# The staircase and the spring

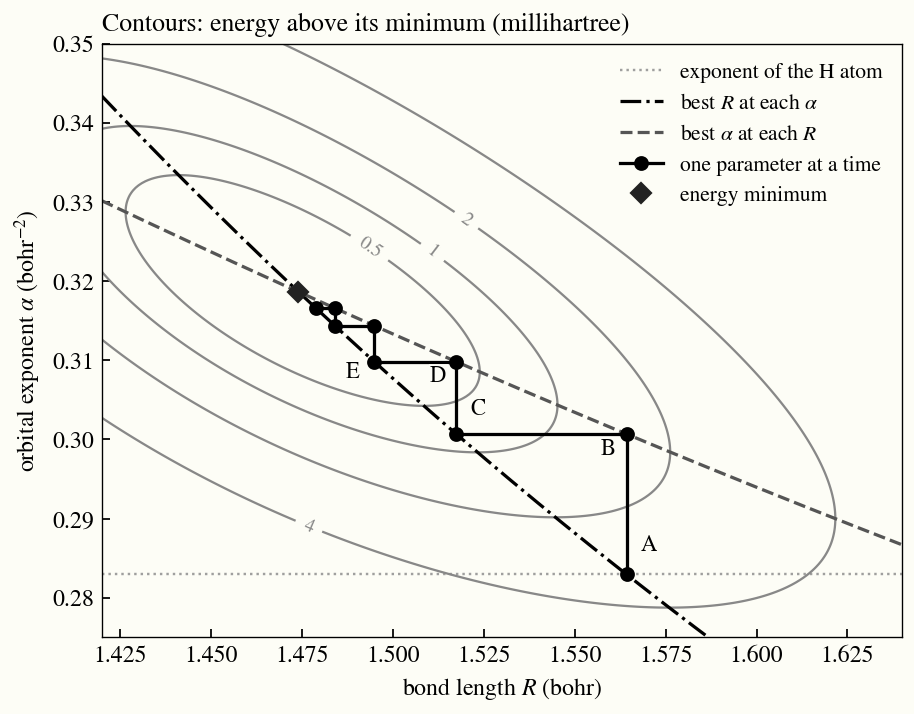

A simple variational model of H₂ puts both electrons in one spherical Gaussian, $e^{-\alpha r^2}$, centred at the bond midpoint. Its energy $E$ depends on the bond length $R$ and the exponent $\alpha$; a larger $\alpha$ means a more compact orbital. The black path minimizes $E$ by changing one parameter at a time. The letters A to E name its first five dots, in order.

## Exercise

Use only the figure and a quadratic approximation near the minimum.

1. Which partial derivative of $E$ vanishes at B, and which at C? What direction must an energy contour have where it passes through each of these points?
2. By what factor $q$ do successive horizontal steps shrink? Use $q$ to predict the value of $R$ at which the path ends, without using the diamond.
3. Now treat the bond as a spring. Using only the contour marked 0.5, find its force constant in two cases: with $\alpha$ frozen at its value at the minimum, and with $\alpha$ readjusted at every $R$.
4. Find the relation between the ratio of these force constants and $q$, and explain it. What does freezing the orbital do to the harmonic vibrational frequency?

## Solution

**1. The curves are conditions on slopes.** The leg from A to B is vertical: $R$ is held while $\alpha$ changes, until the path meets the dashed curve. There $\partial E/\partial\alpha=0$. The energy is stationary for a small vertical displacement, so the contour through B is vertical. From B to C the roles are exchanged. At C, on the dash-dotted curve, $\partial E/\partial R=0$ and the contour is horizontal.

The drawn contours show the same rule. The dashed curve cuts each closed loop at its extreme left or right, and the dash-dotted curve cuts it at its top or bottom, wherever these points lie inside the frame. Only where the two curves cross do both derivatives vanish.

**2. The steps form a geometric series.** The horizontal legs BC and DE have lengths of about 0.047 and 0.022 bohr, so

$$q\approx\frac{0.022}{0.047}\approx0.47.$$

If this factor persists, the horizontal distance still to be covered after E is

$$0.022\,(q+q^2+\dots)=0.022\,\frac{q}{1-q}\approx0.020\text{ bohr}.$$

Subtract this from the bond length at E, then look at the horizontal position of the diamond. Two steps of the path are enough to locate its end to within the reading error.

**3. One contour contains two springs.** For a spring, $\Delta E=\tfrac12k(\Delta R)^2$. If a contour at height $h$ has half-width $w$, then $k=2h/w^2$. Here $h=0.0005$ hartree. The two cases differ in which width is needed.

*Frozen orbital.* Move horizontally through the diamond. This line meets the 0.5 contour near $R=1.439$ and $1.510$ bohr, so $w\approx0.0355$ bohr and

$$k_{\text{frozen}}\approx\frac{0.001}{(0.0355)^2}\approx0.79\text{ hartree/bohr}^2.$$

*Readjusted orbital.* Now $\alpha$ must follow the dashed curve. By part 1, this curve meets the contour at its extreme left and right, near $R=1.427$ and $1.524$ bohr. The half-width is therefore about $0.0485$ bohr, and

$$k_{\text{relaxed}}\approx\frac{0.001}{(0.0485)^2}\approx0.43\text{ hartree/bohr}^2.$$

The bond is softer when the orbital can respond: as the protons separate, the orbital expands, and this recovers part of the energy cost.

**4. The same coupling controls both results.** The ratio of the force constants is about $0.54$, while $1-q\approx0.53$. To see why they agree, let $u$ and $v$ be the deviations of $R$ and $\alpha$ from the minimum, and write

$$\Delta E=\tfrac12au^2+buv+\tfrac12cv^2.$$

The best $\alpha$ at given $R$ is $v=-(b/c)u$. The best $R$ at given $\alpha$ is $u=-(b/a)v$. One full round of the staircase applies both relations, and so multiplies the remaining error in $R$ by

$$q=\frac{b^2}{ac}.$$

Now insert the best $v$ into the energy:

$$\Delta E=\tfrac12\left(a-\frac{b^2}{c}\right)u^2=\tfrac12a(1-q)u^2.$$

Since $k_{\text{frozen}}=a$,

$$\frac{k_{\text{relaxed}}}{k_{\text{frozen}}}=1-q.$$

Without coupling, $b=0$: the quadratic staircase would finish in a single round, and the two force constants would be equal. As the coupling strengthens and $q$ approaches 1, the steps shrink ever more slowly and the relaxed spring becomes ever softer than the frozen one. Slow convergence of the alternating search is thus a measure of how much the orbital's response softens the bond.

The harmonic frequency is proportional to $\sqrt k$ for fixed nuclear masses. Freezing the orbital therefore raises it by a factor of

$$\frac1{\sqrt{1-q}}\approx\frac1{\sqrt{0.53}}\approx1.37$$

within this one-Gaussian model. The frozen exponent is exactly right at the minimum, so the equilibrium bond length and energy are unaffected. The error appears only when the bond moves.